# A two-ion model of the generalised Thornton equation

In a magnetron pulse the applied voltage $V_D$ must supply enough ionisation to replace the ions that reach the target. Part of the voltage accelerates secondary electrons in the sheath. The rest heats electrons in the ionisation region next to it. A model with two ion species, one ionisation plane and two voltage steps shows how both parts enter $1/V_D$.

## The general balance

Let a fraction $\delta$ of $V_D$ fall over the ionisation region and $1-\delta$ over the sheath. The currents are taken as steady over the part of the pulse considered. All currents are positive magnitudes, and $e$ is the elementary charge. The other conventions are:

- $I_i$ is the ion current at the target, and $\gamma$ is the number of secondary electrons emitted per elementary charge of arriving ions.
- A fraction $r$ of these electrons is recaptured by the target without giving up energy. The net electron current from the target is $gI_i$ with $g=(1-r)\gamma$, so $I_D=(1+g)I_i$.
- $m$ is the factor by which ionisation inside the sheath raises the work done there on electrons.
- $\varepsilon_e$ is the fraction of the electrons' energy gain that they spend in the discharge before they are lost.
- $E_h$ and $E_c$ are the energies spent per electron freed, for hot (sheath-accelerated) and cold (region-heated) electrons.
- $\varepsilon_i$ is the fraction of the created ion charge that reaches the target.

The sheath does work on electrons at the rate $m g I_i(1-\delta)V_D$. The region does so at the rate $\langle I_e\rangle\,\delta V_D$, where the electron current $I_e$ is averaged over the potential drop. Dividing by the energy costs gives the ionisation, and the ion balance becomes

$$I_i=e\varepsilon_i\varepsilon_e V_D\left[\frac{m g(1-\delta)}{E_h}I_i+\frac{\delta}{E_c}\left\langle\frac{I_e}{I_D}\right\rangle I_D\right].$$

Division by $I_iV_D$ yields the generalised Thornton equation:

$$\frac1{V_D}=a\gamma+b,\qquad a=\frac{e\varepsilon_i\varepsilon_e m(1-r)(1-\delta)}{E_h},\qquad b=\frac{e\varepsilon_i\varepsilon_e\,\delta}{E_c}\,(1+g)\left\langle\frac{I_e}{I_D}\right\rangle .$$

The factor $1+g$ converts discharge current to ion current. The two terms are proportional to the two ionisation rates, so the ohmic share of ionisation is $b/(a\gamma+b)=bV_D$.

## The smallest model

**One plane.** Place all ionisation at a plane that splits the region's voltage drop in half, wherever the electrons gained their energy. The sheath contains no ionisation, so $m=1$. Ions that miss the target leave sideways from the plane, each with its neutralising electrons, and carry no net current.

Between sheath and plane, the electron current is $gI_i$. Beyond the plane there is no ion current, so electrons carry all of $I_D=(1+g)I_i$. The average over the two equal voltage steps is

$$\langle I_e\rangle=\left(\tfrac12+g\right)I_i,\qquad \left\langle\frac{I_e}{I_D}\right\rangle=\frac{1+2g}{2(1+g)}.$$

This ratio tends to $1/2$ as $g\to0$. Ionisation spread evenly over the potential drop gives the same average, because $I_e$ then rises linearly from $gI_i$ to $(1+g)I_i$.

**Two ions.** Ti$^+$ and Ti$^{2+}$ have charge numbers $Z_1=1$ and $Z_2=2$ and emit $\gamma_1$ and $\gamma_2$ electrons per ion. Per unit of ion current, the net emission is $g_j=(1-r)\gamma_j/Z_j$. Each unit of arriving current of species $j$ therefore sustains $V_DK_j$ units of new ion current at the target, with

$$K_j=e\varepsilon_i\varepsilon_e\left[\frac{g_j(1-\delta)}{E_h}+\frac{(\frac12+g_j)\,\delta}{E_c}\right].$$

Let a fraction $s$ of the new ion current be Ti$^{2+}$ and $1-s$ be Ti$^+$, whichever ion caused the ionisation. The steady currents must satisfy

$$\begin{pmatrix}I_1\\I_2\end{pmatrix}=V_D\begin{pmatrix}(1-s)K_1&(1-s)K_2\\ sK_1&sK_2\end{pmatrix}\begin{pmatrix}I_1\\I_2\end{pmatrix}.$$

The two columns of the matrix are proportional, so one eigenvalue is zero and the other equals the trace. A nonzero steady current requires the latter, including the factor $V_D$, to be 1:

$$\frac1{V_D}=(1-s)K_1+sK_2.$$

## Comparison with the general equation

Since $K_j$ is linear in $g_j$, the sum depends on the emission through one average:

$$\gamma=(1-s)\gamma_1+\frac{s\gamma_2}{2}.$$

Inserting it gives

$$\frac1{V_D}=a\gamma+b,\qquad b=b_0(1+2g),\qquad b_0=\frac{e\varepsilon_i\varepsilon_e\delta}{2E_c}.$$

This is the general equation with $m=1$ and the model's value of $\langle I_e/I_D\rangle$. At fixed $\delta$, $r$, efficiencies and costs, it is a straight line in $\gamma$:

$$\frac1{V_D}=b_0+\left[a+2(1-r)b_0\right]\gamma .$$

The intercept is the ohmic term without secondary emission. The slope contains a second ohmic contribution, because secondary electrons also cross the region. Setting both $I_D/I_i=1$ and $\langle I_e/I_D\rangle=1/2$ keeps the intercept but drops this contribution.

## Numbers for a titanium pulse

All parameters here are assumed values of a model discharge:

| Parameter | Assumed value |
|---|---:|
| $\varepsilon_i$ | 0.8 |
| $\varepsilon_e$ | 0.8 |
| $r$ | 0.5 |
| $\delta$ | 0.15 |
| $\gamma_1$ | 0 |
| $\gamma_2$ | 0.2 |
| $E_h$ | 30 eV |
| $E_c$ | 50 eV |

Take the Ti$^{2+}$ current fraction as $s=$ 0.4. The average emission is $\gamma=$ 0.0400, and $g=$ 0.0200. The two terms are

$a\gamma=$ 3.63 × 10⁻⁴ V$^{-1}$ and $b=$ 9.98 × 10⁻⁴ V$^{-1}$.

Their sum gives $V_D=$ 735 V. The limiting compositions follow from the same formula:

| $s$ | $\gamma$ | $V_D$ (V) | Ohmic share (%) |
|---:|---:|---:|---:|
| 0 | 0 | 1040 | 100 |
| 0.4 | 0.0400 | 735 | 73.4 |
| 1 | 0.100 | 510 | 53.8 |

With $\gamma_1=0$, a pure Ti$^+$ current is sustained by ohmic heating alone. If $\delta$ were also zero, no finite voltage would satisfy its balance. For the mixed current, setting $\delta=0$ raises the required voltage to 2340 V.

How does a voltage drop over the ionisation region change the straight line of $1/V_D$ against $\gamma$? The plot shows this line for $\delta=0$, for $\delta=$ 0.15 and for twice that value, with $r$, the efficiencies and the energy costs held at their values in the parameter table. Without the drop the line passes through the origin, while a larger $\delta$ raises the intercept and slightly lowers the slope.

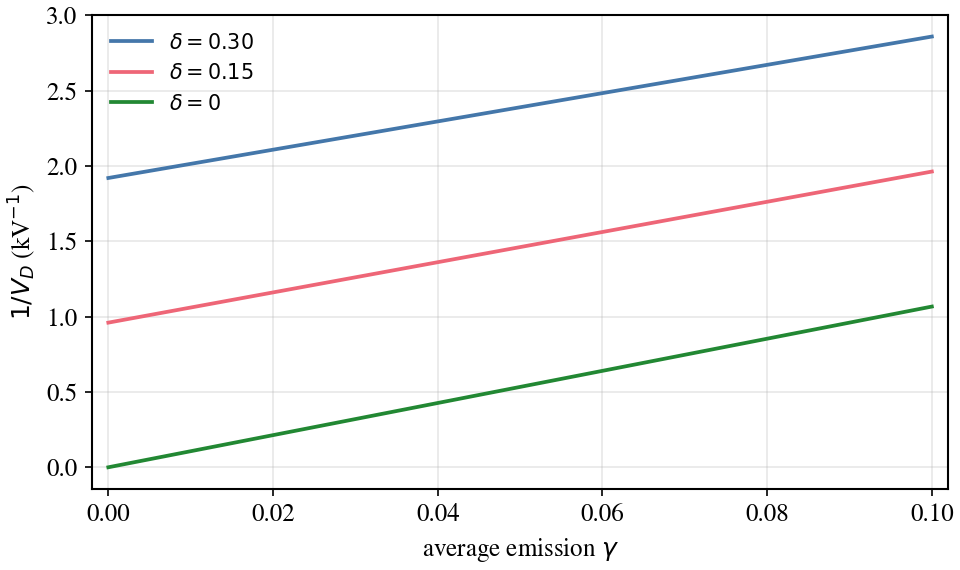

Using $b_0$ in place of $b$ for the mixed current gives 756 V, which is 2.90 % above the model's solution.

## If the supply holds the voltage

At fixed $V_D$, a change of ion composition must be balanced by another quantity. If this is $\delta$, solving the balance gives

$$\delta=\frac{\dfrac{1}{e\varepsilon_i\varepsilon_eV_D}-\dfrac{g}{E_h}}{\dfrac{\frac12+g}{E_c}-\dfrac{g}{E_h}}.$$

At a held voltage of 700 V and with the other parameters unchanged, pure Ti$^+$ needs $\delta=$ 0.223. The mixed current needs $\delta=$ 0.161. In this model, the move from pure Ti$^+$ to the mixture shifts voltage from the ionisation region to the sheath, where the electrons emitted under Ti$^{2+}$ impact can use it.